# How do the phase-averaged resistances of a random film stack combine?

## Question

I have a model stack of 100 nitride-like films buried in an oxide-like medium that continues on both sides. Coherent light of vacuum wavelength 600 nm arrives at normal incidence. My assumed refractive indices are 2.0 for the films and 1.5 for the medium, with no absorption. The thicknesses are random and independent: each film is uniformly distributed between an assumed 150 nm and 300 nm, and each spacer between an assumed 200 nm and 400 nm.

By analogy with a wire I call $\rho=R/T$ the resistance of a piece of the stack, where $R$ and $T$ are its reflected and transmitted fractions of the flux. Which averages of $\rho$ combine simply when two pieces are joined? How can $\langle\ln T\rangle$ be linear in the length while $\langle\rho\rangle$ is exponential in it? I would like to see this derived in two different ways, with the assumptions of each.

## Answer

### The result

Each interface is a scatterer. Let two lossless pieces have resistances $\rho_1$ and $\rho_2$, and let the round-trip phase between them be uniformly random. Then

$$\langle\ln(1+\rho_{12})\rangle=\ln(1+\rho_1)+\ln(1+\rho_2),\tag{A}$$

$$1+2\langle\rho_{12}\rangle=(1+2\rho_1)(1+2\rho_2).\tag{B}$$

So the mean of $\ln(1+\rho)$ is additive, and $1+2\langle\rho\rangle$ is multiplicative. Since $R+T=1$, we have $1+\rho=1/T$, and (A) is a law for $-\ln T$.

For $N$ equal scatterers of resistance $\rho_s$ and mean spacing $a$, set $L=Na$ and define the length $\ell$ by $a/\ell=\ln(1+\rho_s)$. Then

$$\langle\ln T\rangle=-\frac{L}{\ell},\qquad \langle\rho\rangle=\frac{(1+2\rho_s)^N-1}{2}.\tag{C}$$

In the limit of weak scatterers, $\rho_s\to0$ and $N\to\infty$ at fixed $L/\ell$, the second formula becomes

$$\langle\rho\rangle=\frac{e^{2L/\ell}-1}{2}.\tag{D}$$

### Conventions

There is one wave in each direction and one frequency, with time factor $e^{-i\omega t}$. Amplitudes are normalised so that their squared modulus is the energy flux. Every scatterer has $T>0$. Flux conservation makes its scattering matrix unitary, so $R$ and $T$ are the same from both sides.

A layer of index $n$ and thickness $d$ contributes the phase $\varphi=2\pi nd/\lambda$ per crossing, where $\lambda$ is the vacuum wavelength. The round-trip phase $2\varphi$ is uniform modulo $2\pi$ if $d$ is uniform over an interval whose width is a whole multiple of $\lambda/(2n)$. In your stack $\lambda/(2n)$ is 150 nm for the films and 200 nm for the spacers. These are the widths of your two intervals, so the phases are uniform.

### Derivation 1: summing the multiple reflections

**Joining two pieces.** Let $t_1,t_2$ be the transmission amplitudes from left to right, $r_1'$ the reflection amplitude of piece 1 for light coming from its right, and $r_2$ that of piece 2 for light coming from its left. Light that gets through has made $m=0,1,2,\dots$ round trips in the layer between the pieces:

$$t_{12}=t_1e^{i\varphi}t_2\sum_{m=0}^{\infty}\left(r_1'r_2e^{2i\varphi}\right)^m=\frac{t_1t_2e^{i\varphi}}{1-z},\qquad z=r_1'r_2e^{2i\varphi}.$$

The series converges because $|z|=\sqrt{R_1R_2}<1$. With $z=\sqrt{R_1R_2}\,e^{i\theta}$,

$$\frac1{T_{12}}=\frac{|1-z|^2}{T_1T_2}=\frac{1+R_1R_2-2\sqrt{R_1R_2}\cos\theta}{T_1T_2}.\tag{1}$$

The angle $\theta$ is $2\varphi$ plus the fixed phases of $r_1'$ and $r_2$, so it is uniform too.

**The logarithm.** From (1),

$$-\ln T_{12}=-\ln T_1-\ln T_2+\ln|1-z|^2 .$$

For $|z|<1$ the last term has the series

$$\ln|1-z|^2=2\,\mathrm{Re}\ln(1-z)=-2\sum_{m=1}^{\infty}\frac{|z|^m\cos m\theta}{m}.$$

It converges uniformly in $\theta$, so it may be averaged term by term. Every $\cos m\theta$ averages to zero. What remains is (A).

**The resistance itself.** In (1) the cosine averages to zero:

$$\left\langle\frac1{T_{12}}\right\rangle=\frac{1+R_1R_2}{T_1T_2}.$$

Now $1+2\rho=2/T-1$, hence

$$1+2\langle\rho_{12}\rangle=\frac{2+2R_1R_2-T_1T_2}{T_1T_2}.$$

Inserting $T_1T_2=1-R_1-R_2+R_1R_2$ in the numerator gives

$$1+2\langle\rho_{12}\rangle=\frac{1+R_1+R_2+R_1R_2}{T_1T_2}=\frac{1+R_1}{T_1}\cdot\frac{1+R_2}{T_2}.$$

Since $1+R=T+2R$, each factor is $1+2\rho$, which is (B).

**Many scatterers.** Treat the first $j$ scatterers as piece 1 and the next one as piece 2. Hold the earlier thicknesses fixed. The new layer is independent of them, so $\theta$ is still uniform, and (A) and (B) hold for the average over the new layer. Then average over the earlier thicknesses. Equation (A) adds $\ln(1+\rho_s)$ to the mean logarithm, and (B), being linear in $1+2\rho_1$, multiplies its mean by $1+2\rho_s$. Starting from an empty stack, with $\rho=0$, $N$ steps give (C).

**The weak-scatterer limit.** With $N=(L/\ell)/\ln(1+\rho_s)$,

$$(1+2\rho_s)^N=\exp\left[\frac L\ell\,\frac{\ln(1+2\rho_s)}{\ln(1+\rho_s)}\right].$$

The ratio of logarithms tends to 2 as $\rho_s\to0$, and (D) follows.

### Derivation 2: transfer matrices and a differential equation

This route sums no reflections and expands no logarithm.

**One number per matrix.** Let $M$ turn the right-moving and left-moving amplitudes on the left of a piece into those on its right:

$$\begin{pmatrix}a_R\\ b_R\end{pmatrix}=M\begin{pmatrix}a_L\\ b_L\end{pmatrix},\qquad M=\begin{pmatrix}\alpha&\beta\\ \gamma&\delta\end{pmatrix}.$$

Conservation of $|a|^2-|b|^2$ means $M^\dagger\sigma M=\sigma$ with $\sigma=\mathrm{diag}(1,-1)$. Written out,

$$|\alpha|^2-|\gamma|^2=1,\qquad |\delta|^2-|\beta|^2=1,\qquad \alpha^*\beta=\gamma^*\delta .$$

Taking the squared modulus of the third relation and inserting the first two gives $|\gamma|=|\beta|$, and then $|\alpha|=|\delta|$.

Send light in from the right, so that $a_L=0$. Then $T=1/|\delta|^2$ and $R=|\beta|^2/|\delta|^2$, hence $\rho=|\beta|^2$. Therefore

$$x\equiv\tfrac12\mathrm{tr}\,M^\dagger M=|\delta|^2+|\beta|^2=1+2\rho .$$

**Joining two pieces.** The joined matrix is $M_2DM_1$ with $D=\mathrm{diag}(e^{i\varphi},e^{-i\varphi})$. Its value of $x$, called $X$, is

$$X=\tfrac12\mathrm{tr}\left(D^\dagger H_2D\,H_1\right),\qquad H_2=M_2^\dagger M_2,\quad H_1=M_1M_1^\dagger .$$

By the relations above, both diagonal elements of $H_k$ equal $x_k$. Its determinant is $|\det M_k|^2=1$, so its upper off-diagonal element $h_k$ obeys $|h_k|^2=x_k^2-1$. Multiplying out the trace,

$$X=x_1x_2+\sqrt{x_1^2-1}\,\sqrt{x_2^2-1}\,\cos\psi,\tag{2}$$

where $\psi$ is the phase of $h_2h_1^*e^{-2i\varphi}$. It is uniform because $2\varphi$ is. The average of (2) is $\langle X\rangle=x_1x_2$, which is (B).

**A differential identity.** For the logarithm, define the operator

$$\Lambda_xf=\frac{d}{dx}\left[(x^2-1)\frac{df}{dx}\right]=(x^2-1)f''+2xf'.$$

For any smooth $f$, the function $f(X)$ with $X$ from (2) satisfies, at fixed $x_1$ and for $x_2>1$,

$$\Lambda_{x_2}f(X)+\frac{1}{x_2^2-1}\frac{\partial^2f(X)}{\partial\psi^2}=(\Lambda f)(X).\tag{3}$$

To see this, use the chain rule and collect terms. Write $s_k=\sqrt{x_k^2-1}$. The factor of $f''(X)$ on the left is

$$(x_1s_2+s_1x_2\cos\psi)^2+s_1^2\sin^2\psi .$$

Replacing $s_2^2$ by $x_2^2-1$ in the first square and $x_2^2$ by $s_2^2+1$ in the term with $\cos^2\psi$ turns this into

$$(x_1x_2+s_1s_2\cos\psi)^2-x_1^2+s_1^2=X^2-1 .$$

The factor of $f'(X)$ is

$$2x_1x_2+s_1\cos\psi\left(s_2+\frac{x_2^2}{s_2}-\frac1{s_2}\right)=2x_1x_2+2s_1s_2\cos\psi=2X .$$

These are the two factors in $(\Lambda f)(X)$, so (3) holds.

**Averaging.** Let $A(x_2)=\langle f(X)\rangle$ be the average over $\psi$. The $\psi$-derivative in (3) integrates to zero over a full period, leaving $\Lambda A=\langle(\Lambda f)(X)\rangle$.

Choose $f(x)=\ln\frac{1+x}2$, which equals $\ln(1+\rho)$. It is smooth on the values needed, since (2) gives $X\ge1$: with $x_k=\cosh u_k$ the smallest $X$ is $\cosh(u_1-u_2)$. Here $(x^2-1)f'=x-1$, so $\Lambda f=1$. Thus

$$\frac{d}{dx_2}\left[(x_2^2-1)\frac{dA}{dx_2}\right]=1,\qquad \frac{dA}{dx_2}=\frac{x_2+C}{x_2^2-1}.$$

As $x_2\to1$, piece 2 becomes transparent, $X\to x_1$, and $A\to\ln\frac{1+x_1}2$, which is finite. Any $C\neq-1$ would make $A$ diverge there as $\ln(x_2-1)$. So $C=-1$, $dA/dx_2=1/(x_2+1)$, and

$$A=\ln\frac{1+x_1}2+\ln\frac{1+x_2}2 .$$

This is (A).

**Growth of the stack.** Add scatterers one at a time. The phase of each new layer is uniform and independent of the stack already built, so (A) and (B) apply at each step. Use $\tau=-\langle\ln T\rangle$ as the measure of length. By (A) each scatterer raises it by $\Delta\tau=\ln(1+\rho_s)$, so $\tau=L/\ell$ after $N$ steps. By (B) the same step multiplies $\langle x\rangle$ by $1+2\rho_s$, which gives (C). It also gives

$$\frac{\Delta\langle x\rangle}{\Delta\tau}=\frac{2\rho_s}{\ln(1+\rho_s)}\,\langle x\rangle .$$

For $\rho_s\to0$ the prefactor tends to 2 and the steps become a differential equation:

$$\frac{d\langle x\rangle}{d\tau}=2\langle x\rangle,\qquad \langle x\rangle=1\ \text{at}\ \tau=0 .$$

Its solution $\langle x\rangle=e^{2\tau}$, with $x=1+2\rho$, is (D).

### Why the two averages part company

Equation (1) shows where the difference arises. Each join multiplies $1/T$ by the interference factor $|1-z|^2$. The logarithm of this factor averages to zero, but the factor itself averages to $1+R_1R_2$, which exceeds 1 whenever both pieces reflect. The mean of $1/T$ is therefore lifted at such a join, while the mean of $\ln T$ is not changed by interference.

In the limit (D) the gap has a compact form. The arithmetic mean of $1/T$ is $1+\langle\rho\rangle=(e^{2L/\ell}+1)/2$. Its geometric mean is $e^{-\langle\ln T\rangle}=e^{L/\ell}$. Their ratio is

$$\frac{\langle1/T\rangle}{e^{-\langle\ln T\rangle}}=\cosh\frac L\ell .$$

### Your stack

The Fresnel formula at normal incidence, for nonmagnetic media of indices $n_1$ and $n_2$, gives $R=(n_1-n_2)^2/(n_1+n_2)^2$ for one interface. Hence

$$\rho_s=\frac{(n_1-n_2)^2}{4n_1n_2}.$$

With your assumed indices $\rho_s$ is 0.0208.

A single film tests both laws. Its two interfaces have the same internal reflection amplitude, so $\theta=2\varphi$, and (1) becomes

$$\frac1T=1+4\rho_s(1+\rho_s)\sin^2\varphi .$$

Averaging over the film thickness replaces $\sin^2\varphi$ by $\frac12$, so $1+2\langle\rho\rangle=1+4\rho_s+4\rho_s^2=(1+2\rho_s)^2$, as (B) requires. A numerical average of $-\ln T$ over your thickness interval gives 0.04124, and (A) gives $2\ln(1+\rho_s)$, which is 0.04124.

The whole stack has $N$ = 200 interfaces with mean spacing $a$ = 262.5 nm. The length $L=Na$ counts as many spacers as films, the last spacer lying behind the stack. This gives $L$ = 52.5 µm and $\ell$ = 12.7 µm.

| Quantity | Value for the model stack |
|---|---|
| $L/\ell=-\langle\ln T\rangle$ | 4.12 |
| geometric mean of $T$, $e^{-L/\ell}$ | 0.0162 |
| geometric mean of $1/T$, $e^{L/\ell}$ | 61.8 |
| $\langle1/T\rangle=1+\langle\rho\rangle$ from (C) | 1760 |
| $\langle\rho\rangle$ from (C) | 1760 |
| $\langle\rho\rangle$ from the limit (D) | 1910 |

The limit gives the larger value, by 8.7 percent. The sign follows from $1+2\rho_s<(1+\rho_s)^2$: at finite $\rho_s$, $1+2\langle\rho\rangle$ grows more slowly than $e^{2L/\ell}$. For your interfaces the exponent is 1.980 times $L/\ell$ instead of twice.

The arithmetic mean of $1/T$ from (C) pulls away from the geometric mean $e^{L/\ell}$ as films are added, shown here on a logarithmic axis with the indices held at 2.0 and 1.5 and the round-trip phases uniform. The geometric mean is a straight line, which is the linear growth of $-\langle\ln T\rangle$. The arithmetic mean starts from the same value, bends upwards and then runs almost twice as steeply.

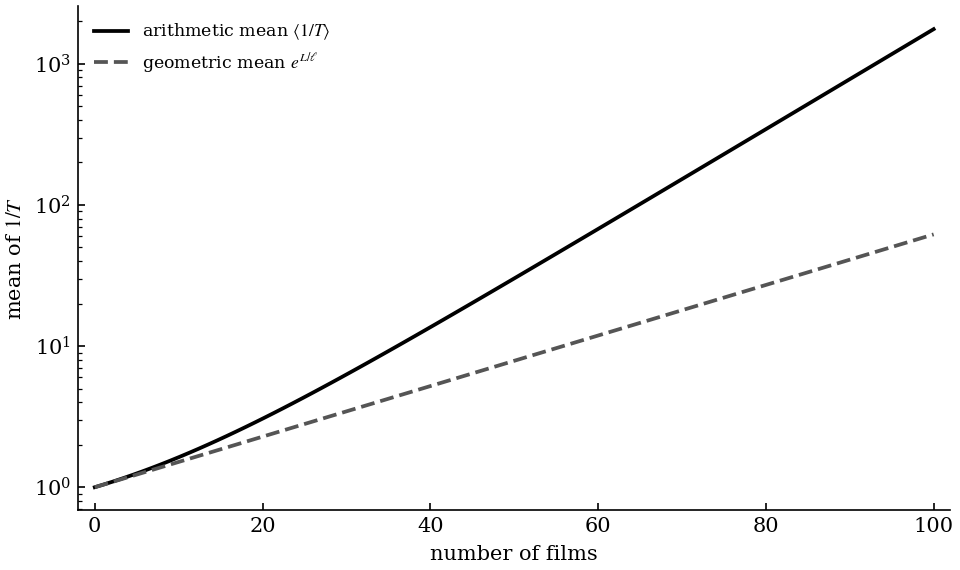

### What each route assumes

**Both routes** assume one wave in each direction, one frequency with full coherence, lossless layers and scatterers, $T>0$ for every scatterer, and independent layers with uniform round-trip phases. Laws (A) and (B) hold for any scatterer strength under these premises. Formula (D) needs the weak-scatterer limit as well.

**Derivation 1** also needs the reflection series to converge, which $R_1R_2<1$ ensures. It shows which premise serves which law:

- Law (B) needs $\langle\cos\theta\rangle=0$ at each join. The higher harmonics of the phase distribution do not enter.
- Law (A) follows if $\langle\cos m\theta\rangle=0$ for every $m\ge1$, which a uniform phase provides.
- For two pieces, the additivity of $\langle\ln T\rangle$ does not use $R+T=1$. It survives absorption inside the pieces as long as $|r_1'r_2|<1$, but $-\ln T$ is then no longer $\ln(1+\rho)$.

**Derivation 2** uses flux conservation from the start, through $M^\dagger\sigma M=\sigma$, for both laws. It needs a finite transfer matrix, which $T>0$ ensures. For (A) it uses the uniform phase weight to remove the $\psi$-derivative, and the finite value of the average at a transparent second piece to fix the constant $C$. It does not need the convergence of a reflection series.